Differentiating a Gaussian charge distribution: the pσ–pσ product in N₂

General scheme

Lengths are measured in bohr, so all quantities are pure numbers. Two Gaussians with fixed exponents a, b > 0 move with nuclei at x = A and x = B. Their product is

Ωᵢⱼ = (x − A)ⁱ (x − B)ʲ exp[−a(x − A)² − b(x − B)²].

Define p = a + b, μ = ab/p, P = (aA + bB)/p, X = A − B and K = exp(−μX²). The transverse factor exp[−p(y² + z²)] is independent of A and B. Completing the square gives Ω₀₀ = KΛ₀, and the polynomial prefactor leads to

Ωᵢⱼ = Σₜ Eₜ(i,j) Λₜ, with Λₜ = (∂/∂P)ᵗ exp[−p(x − P)²].

The coefficients vanish outside 0 ≤ t ≤ i + j. They depend on the positions through X alone, and the Hermite Gaussians Λₜ through P alone. The chain rule gives

∂/∂A = (a/p) ∂/∂P + ∂/∂X,
∂/∂B = (b/p) ∂/∂P − ∂/∂X.

Since ∂Λₜ/∂P = Λₜ₊₁, the differentiated distributions have the Hermite coefficients

Dₜ(A) = (a/p)Eₜ₋₁ + Eₜ′,
Dₜ(B) = (b/p)Eₜ₋₁ − Eₜ′,   (1)

where a prime means ∂/∂X.

To build the coefficients, use x − A = (x − P) − bX/p, x − B = (x − P) + aX/p and (x − P)Λₜ = Λₜ₊₁/(2p) + tΛₜ₋₁. Match terms and differentiate n times by Leibniz's rule. With Eₜ(i,j;n) denoting the nth X derivative,

Eₜ(i+1,j;n) = Eₜ₋₁(i,j;n)/(2p) − (b/p)[X Eₜ(i,j;n) + n Eₜ(i,j;n−1)] + (t+1)Eₜ₊₁(i,j;n).   (2)

To raise j instead, replace −b/p by +a/p. Because K′ = −2μXK, the starting values are E₀(0,0;0) = K and

E₀(0,0;n+1) = −2μ[X E₀(0,0;n) + n E₀(0,0;n−1)].   (3)

Two-function model

Give each nitrogen atom one pₓ Gaussian, with its positive lobe toward +x. Starting from (3) and raising j gives E₀(0,1) = aXK/p and E₁(0,1) = K/(2p), with derivatives a(1 − 2μX²)K/p and −μXK/p. Raising i then gives, for Ω₁₁,

E₀ = (1 − 2μX²)K/(2p),   E₀′ = μX(2μX² − 3)K/p,
E₁ = (a − b)XK/(2p²),   E₁′ = (a − b)(1 − 2μX²)K/(2p²),
E₂ = K/(4p²),   E₂′ = −μXK/(2p²).

Equation (1) yields

D₀(A) = μX(2μX² − 3)K/p,
D₁(A) = (2a − b)(1 − 2μX²)K/(2p²),
D₂(A) = a(a − 2b)XK/(2p³),
D₃(A) = aK/(4p³).

For comparison, differentiate the orbital directly: ∂Ω₁₁/∂A = 2aΩ₂₁ − Ω₀₁. Expanding this with (2) at n = 0 gives 2aEₜ(2,1) − Eₜ(0,1), which reduces to the same four expressions. The direct route passes through a d-type function, whereas (1) obtains both nuclear derivatives from Eₜ and Eₜ′.

Numbers

Take an assumed bond length of 2.1 bohr, with A = 0 and X = −2.1, and assumed exponents a = 0.9 and b = 0.3. The model gives:

t | Eₜ | Eₜ′ | Dₜ(A) | direct route | Dₜ(B)
0 | -0.15208 | 0.14824 | 0.14824 | 0.14824 | -0.14824
1 | -0.16220 | -0.07604 | -0.19010 | -0.19010 | 0.03802
2 | 0.06436 | 0.06082 | -0.06082 | -0.06082 | -0.10137
3 | 0 | 0 | 0.04827 | 0.04827 | 0.01609

The sum Dₜ(A) + Dₜ(B) equals Eₜ₋₁: moving both nuclei together shifts P and leaves X unchanged.

The integral of Λ₀ over x is √(π/p), independent of P, so every Λₜ with t > 0 integrates to zero. With normalization factors N(a) = 2√a (2a/π)^(3/4) and C = N(a)N(b)(π/p)^(3/2), the three-dimensional overlap is S = CE₀ = −0.2547. Its gradient is

∂S/∂A = −∂S/∂B = CE₀′ = 0.24832 per bohr.

Numerical integration of the directly differentiated product gives the same value, 0.24832 per bohr.

The overlap changes sign at R = 1/√(2μ) = 1.49 bohr and is most negative at R = √(3/(2μ)) = 2.58 bohr, where its gradient passes through zero. The curves show S and ∂S/∂A against the bond length R = −X, with a = 0.9 and b = 0.3 held fixed. The assumed 2.1 bohr lies between these two lengths, so S is negative there and moving A toward B raises it.

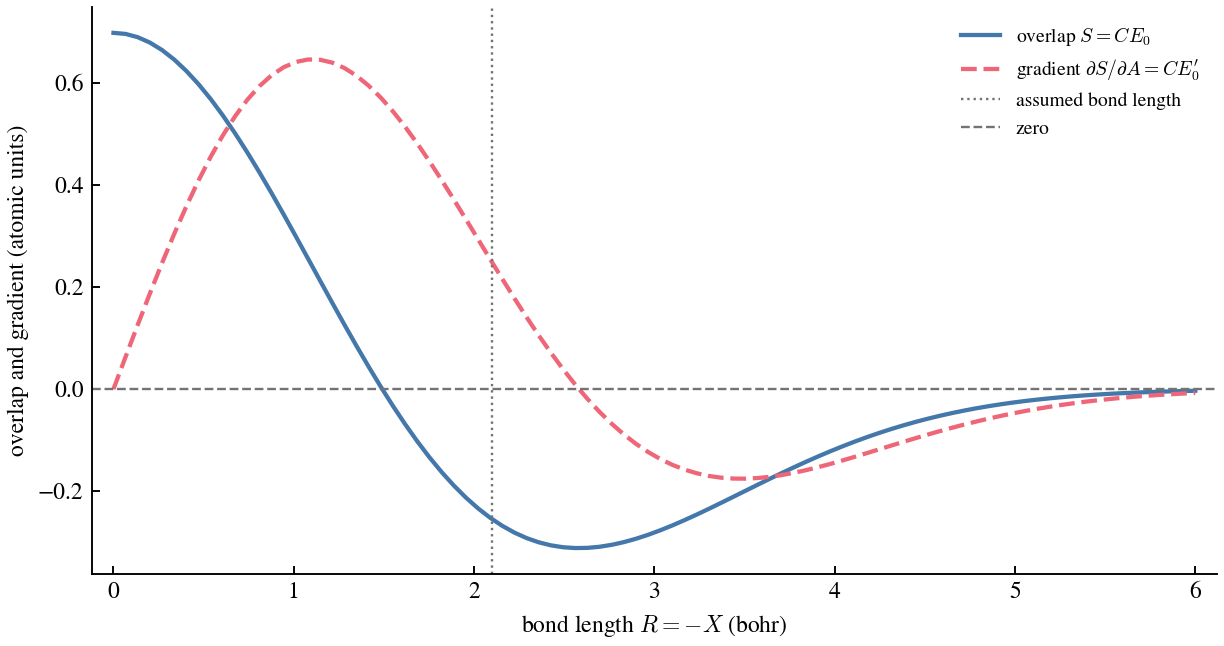

